\section*{Low-Mach-number divergence constraint for a heated gas}

\textbf{Statement.} Take an ideal gas of fixed composition, $p=\rho R_sT$, with constant specific heats, $R_s=c_p-c_v$ and $\gamma=c_p/c_v$. It has velocity $\mathbf u$, thermal conductivity $\lambda$ and no volume heat source. Let the Mach number $\mathrm{Ma}$ tend to zero at fixed Reynolds, P\'eclet and Froude numbers, with fields that vary on the flow time scale and expand in powers of $\mathrm{Ma}^2$. Then the leading-order pressure $p_0(t)$ is uniform in space, and
\begin{equation}
\nabla\cdot\mathbf u=\frac{(\gamma-1)q-\dot p_0}{\gamma p_0},\qquad q=\nabla\cdot(\lambda\nabla T).
\label{eq:div}
\end{equation}
At constant $p_0$, gas that gains heat therefore expands however small $\mathrm{Ma}$ is.

\textbf{Proof.} Scale with length $\ell$, speed $U$, time $\ell/U$ and reference values $p_r,\rho_r$, so that $\mathrm{Ma}^2=\rho_rU^2/(\gamma p_r)$. The scaled momentum equation is
\begin{equation}
\rho\frac{D\mathbf u}{Dt}=-\frac{\nabla p}{\gamma\,\mathrm{Ma}^2}+\mathbf f,
\end{equation}
where $D/Dt$ is the material derivative and the viscous and gravitational forces $\mathbf f$ are of order one. Order $\mathrm{Ma}^{-2}$ gives $\nabla p_0=0$. In the energy equation, viscous dissipation and the work of $p-p_0$ are of relative order $\mathrm{Ma}^2$. In dimensional form, energy and mass conservation reduce to
\begin{equation}
\rho c_p\frac{DT}{Dt}=q+\dot p_0,\qquad
\nabla\cdot\mathbf u=-\frac1\rho\frac{D\rho}{Dt}=\frac1T\frac{DT}{Dt}-\frac{\dot p_0}{p_0}.
\label{eq:bal}
\end{equation}
Eliminating $DT/Dt$ with $\rho c_pT=\gamma p_0/(\gamma-1)$ gives \eqref{eq:div}.

\textbf{One-cell model.} A tube with frictionless walls is closed at $x=0$ and pumped at $x=\ell$. Keep one uniform temperature $T(t)$ and one velocity mode $u=s(t)x$, whose divergence is $s$. Represent conduction from the wall at $T_w$ by $q=\rho c_p(T_w-T)/\tau_h$ with constant $\tau_h$. Impose $p_0=p_ie^{-t/\tau}$ and $T(0)=T_i<T_w$. The energy balance in \eqref{eq:bal} becomes
\begin{equation}
\dot T=\frac{T_w-T}{\tau_h}-\frac{\gamma-1}{\gamma}\frac{T}{\tau},
\end{equation}
with solution
\begin{equation}
T=T_\infty+(T_i-T_\infty)e^{-kt},\qquad
k=\frac1{\tau_h}+\frac{\gamma-1}{\gamma\tau},\qquad
T_\infty=\frac{T_w}{k\tau_h}.
\end{equation}
Mass conservation, $s=-\dot\rho/\rho$ with $\rho=p_0/(R_sT)$, then gives
\begin{equation}
s=\frac1\tau+k\,\frac{T_\infty-T}{T}.
\label{eq:s}
\end{equation}

\textbf{Comparison.} The general constraint \eqref{eq:div} predicts a heating term plus a pressure term,
\begin{equation}
s=s_q+s_p,\qquad s_q=\frac{T_w-T}{\tau_hT},\qquad s_p=\frac1{\gamma\tau}.
\end{equation}
Inserting $k$ and $T_\infty$ in \eqref{eq:s} yields the same expression. The momentum balance $\rho(\dot s+s^2)x=-\partial_xp$ gives the pressure difference between the ends of the tube:
\begin{equation}
\frac{p(0)-p(\ell)}{p_0}=\frac\gamma2\left(1+\frac{\dot s}{s^2}\right)\mathrm{Ma}^2,\qquad
\mathrm{Ma}=\frac{s\ell}{\sqrt{\gamma R_sT}}.
\label{eq:dp}
\end{equation}
Here $R_s=k_B/m$ for molecular mass $m$. Letting $m\to0$ at fixed $\gamma$, $\tau_h$ and $\tau$ sends $\mathrm{Ma}$ and this difference to zero and leaves $s$ unchanged.

\textbf{Numbers.} A model GaAs reactor with $\ell=0.5$~m and $T_w=900$~K holds H$_2$ ($m=2.016$~amu), initially at $300$~K. It is pumped from $1$~atm to $50$~mbar in $30$~s, so $\tau=9.97$~s. With the assumed values $\gamma=1.4$ and $\tau_h=1$~s, the model gives the following, $s$ being taken from \eqref{eq:s}.

\begin{center}
\begin{tabular}{cccccc}
$t$ (s) & $p_0$ (mbar) & $T$ (K) & $s_q$ (s$^{-1}$) & $s_p$ (s$^{-1}$) & $s$ (s$^{-1}$)\\
\hline
0 & $1013$ & $300$ & $2.0000$ & $0.0716$ & $2.0716$\\
$2$ & $829$ & $801$ & $0.1230$ & $0.0716$ & $0.1946$\\
$30$ & $50$ & $875$ & $0.0287$ & $0.0716$ & $0.1003$
\end{tabular}
\end{center}

Initially heating dominates the expansion, although $\mathrm{Ma}=7.87 \times 10^{-4}$ and the relative pressure difference \eqref{eq:dp} is $-1.64 \times 10^{-7}$. For $kt\gg1$ the temperature settles at $T_\infty$ and $s\to1/\tau$; wall heat then supplies the fraction $(\gamma-1)/\gamma=0.286$ of the expansion rate. Over the ramp the specific volume grows by the factor $\exp\int s\,dt=59.1$.

Time $t$ runs over the early part of the ramp in the plot, which shows $s$, $s_q$ and $s_p$ on a logarithmic scale for $T_i=300$~K, $T_w=900$~K, $\gamma=1.4$, $\tau_h=1$~s and $\tau=9.97$~s. As the gas warms, the heating term falls and drops below the constant pressure term at $t=2.7$~s. It levels off at $0.0287$~s$^{-1}$ because expansion keeps the gas cooler than the wall, and the sum $s$ approaches $1/\tau$.

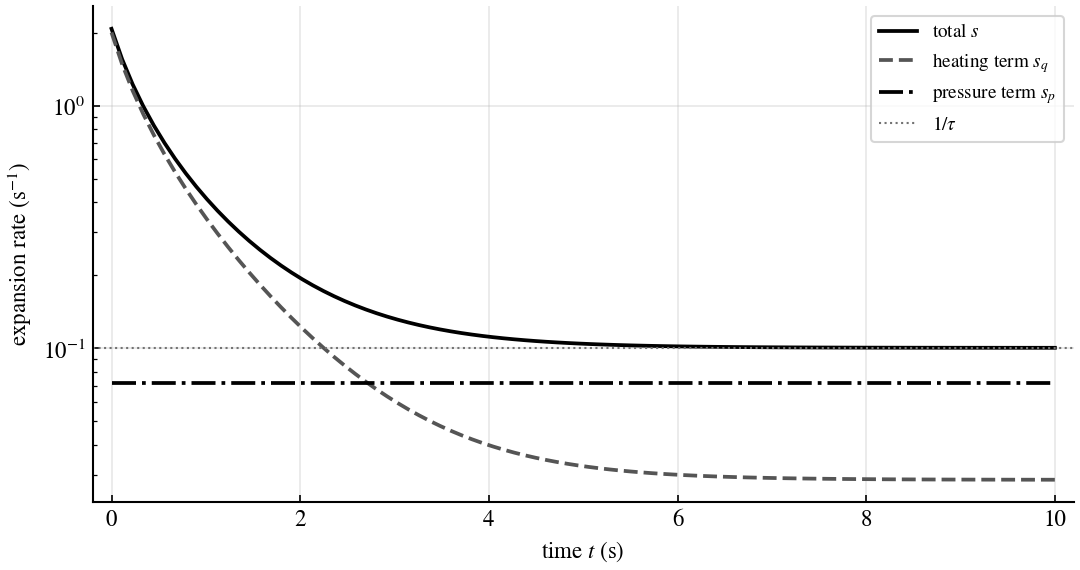

